Two wave fields in a perfect crystal: the 111 reflection of a germanium-like model

Problem

A model crystal standing for Ge has the diamond structure, with atoms at rest and an assumed lattice constant a = 0.566 nm. The assumed wavelength, standing for Cu Kα, is λ = 0.154 nm. The atomic scattering factor is f − if″, with assumed values f = 31 in the forward direction, f = 26 for 111, and f″ = 0.9 for both. A plane wave enters a plate of thickness t = 0.2 mm whose reflecting (111) planes are normal to its faces.

Derive the two-beam dispersion surface. At the Bragg angle θ_B, find the beat length, the absorption coefficients and the transmitted intensities for both polarisations. Then find the σ wave fields at Δθ = 2 × 10⁻⁵ rad above θ_B. All results are those of the model.

Solution, with comments at each step

1. Signs first. Waves vary as exp[2πi(K·r − νt′)], with time t′ and k = ν/c = 1/λ. The crystal is nonmagnetic, with a local scalar susceptibility χ(r) = Σ χ_h exp(2πi h·r), summed over reciprocal lattice vectors. Absorption then means Im χ_0 > 0. We work to first order in χ and Δθ.

2. Why D is the unknown. Since div D = 0, each plane-wave component of D is transverse. With ε₀E = (1 − χ)D, Maxwell's equations give

curl curl[(1 − χ)D] = 4π²k²D.

3. Where the projection comes from. Insert the Bloch wave D = Σ D_h exp(2πi K_h·r), with K_h = K_0 + h. The h component of (1 − χ)D is D_h − Σ_g χ_(h−g) D_g. On a plane wave, curl curl removes the part along K_h and multiplies the rest by 4π²κ_h², where κ_h = √(K_h·K_h). This root involves no complex conjugation, so κ_h is complex in an absorbing crystal. Comparing components gives the fundamental equations

[(κ_h² − k²)/κ_h²] D_h = Σ_g χ_(h−g) D_g⊥,

with ⊥ denoting the part perpendicular to K_h.

4. Two beams. Retain the waves 0 and h. For D normal to the plane of K_0 and K_h (σ), the projection gives a factor C = 1. For D in that plane (π), it gives C = cos 2θ_B. From here D_0 and D_h are scalar amplitudes. To first order, (κ² − k²)/κ² − χ_0 = 2X/k, where X = κ − k(1 + χ_0/2). Hence

2X_0 D_0 = kCχ_(−h) D_h,
2X_h D_h = kCχ_h D_0.

A nonzero solution requires a vanishing determinant:

X_0 X_h = k²C²χ_h χ_(−h)/4, with D_h/D_0 = 2X_0/(kCχ_(−h)).

This is the dispersion surface. The coupling replaces the crossing of the spheres X_0 = 0 and X_h = 0 by two branches.

5. The product χ_h χ_(−h) is not |χ_h|². With the classical electron radius r_e,

χ_h = −[r_e λ²/(πa³)] Σ_j (f − if″) exp(−2πi h·r_j).

Put the origin at an inversion centre, with atoms at ±(3/8, 3/8, 3/8)a from each face-centred lattice point. The phase factors sum to 8 for 000 and to 8 cos(9π/4) = 4√2 for 111. Thus χ_(−h) = χ_h, which differs from the complex conjugate of χ_h:

χ_0 = −2.91 × 10⁻⁵ + i·8.45 × 10⁻⁷,
χ_h = −1.73 × 10⁻⁵ + i·5.97 × 10⁻⁷.

The spacing d = a/√3 = 0.327 nm gives, through λ = 2d sin θ_B, θ_B = 13.63° and γ = cos θ_B = 0.972.

6. The surface selects the points. The tangential wave vector is continuous, so K_0 is the vacuum wave vector plus q times the inward unit normal. As h lies in the surface, expansion of κ_0 and κ_h gives

X_0 = γq − kχ_0/2, X_h = X_0 − kΔθ sin 2θ_B.

Define η = Δθ sin 2θ_B/(Cχ_h) and ξ = D_h/D_0. The dispersion equation becomes ξ² − 2ηξ − 1 = 0. With the principal square root,

ξ± = η ± √(1 + η²), q± = k(χ_0 + Cχ_h ξ±)/(2γ).

Each field's intensity decays with depth z as exp(−μ±z), where μ± = 4π Im q±.

7. At the Bragg angle. Here ξ± = ±1. The two fields beat with the Pendellösung length

Λ = 1/|Re(q₊ − q₋)| = γλ/(C|Re χ_h|).

Since Im χ_h/Im χ_0 = 1/√2,

μ± = (μ_0/γ)(1 ± C/√2), with μ_0 = 2πk Im χ_0 = 34.5 mm⁻¹.

σ: Λ = 8.67 µm, μ₊ = 60.5 mm⁻¹, μ₋ = 10.4 mm⁻¹.
π (C = 0.889): Λ = 9.76 µm, μ₊ = 57.8 mm⁻¹, μ₋ = 13.2 mm⁻¹.

8. Why the weaker absorption stays finite. The σ standing waves have normalised intensities 1 ± cos(2πh·r). The atoms lie at ±d/8 from the nodal planes of the minus field. They therefore sample 1 ± 1/√2, the factors found in step 7.

9. What leaves the plate. To lowest order in χ, the amplitudes are continuous at the faces. No diffracted wave enters, so at η = 0 each field takes half the incident amplitude. Relative to the incident intensity, the forward (upper sign) and diffracted (lower sign) beams carry

I_0, I_h = |exp(2πi q₊t) ± exp(2πi q₋t)|²/4.

σ: I_0 = 0.0317, I_h = 0.0309.
π: I_0 = 0.0175, I_h = 0.0184.

Without coupling, the plate would transmit exp(−μ_0 t/γ) = 8.31 × 10⁻⁴. The two σ beams together carry 75 times as much. This is anomalous transmission, the Borrmann effect.

10. Off the Bragg angle. For σ at the given Δθ, η = −0.530 − i·0.0184, so

|ξ₊| = 0.602, μ₊ = 57.6 mm⁻¹,
|ξ₋| = 1.66, μ₋ = 13.3 mm⁻¹.

The two amplitudes in each field are now unequal, so the standing waves lose contrast. Both coefficients have moved towards the uncoupled value μ_0/γ = 35.5 mm⁻¹.

A dip in μ₋ at the Bragg angle, down to 10.4 mm⁻¹ for σ and 13.2 mm⁻¹ for π, marks the Borrmann effect in the plot of μ± against Δθ for the 111 reflection at λ = 0.154 nm. A peak in μ₊ mirrors it about μ_0/γ, and all four curves approach that value on either side. The π curves, with their weaker coupling C = 0.889, lie between the σ curves throughout.

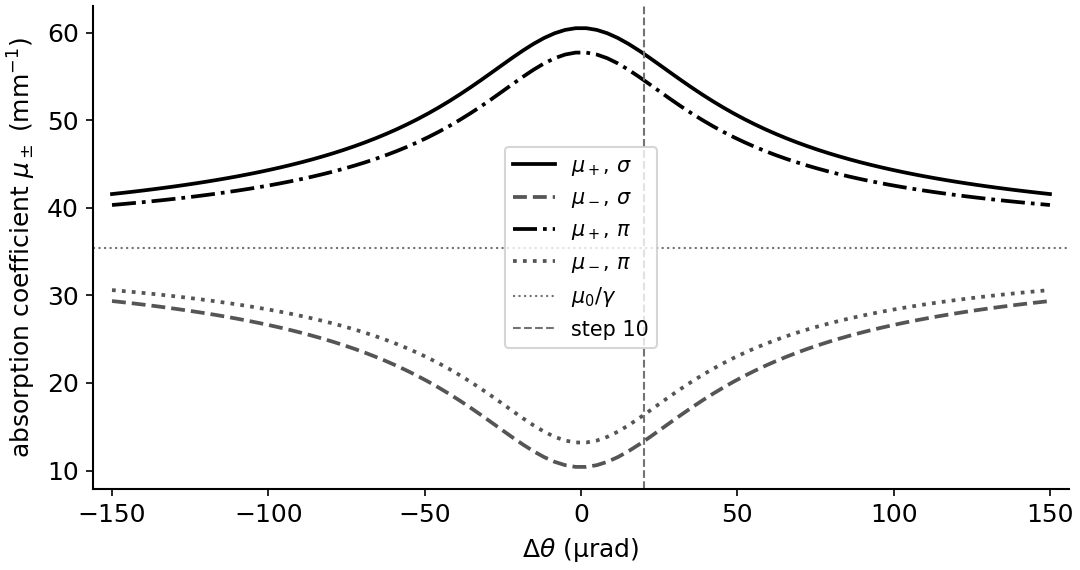

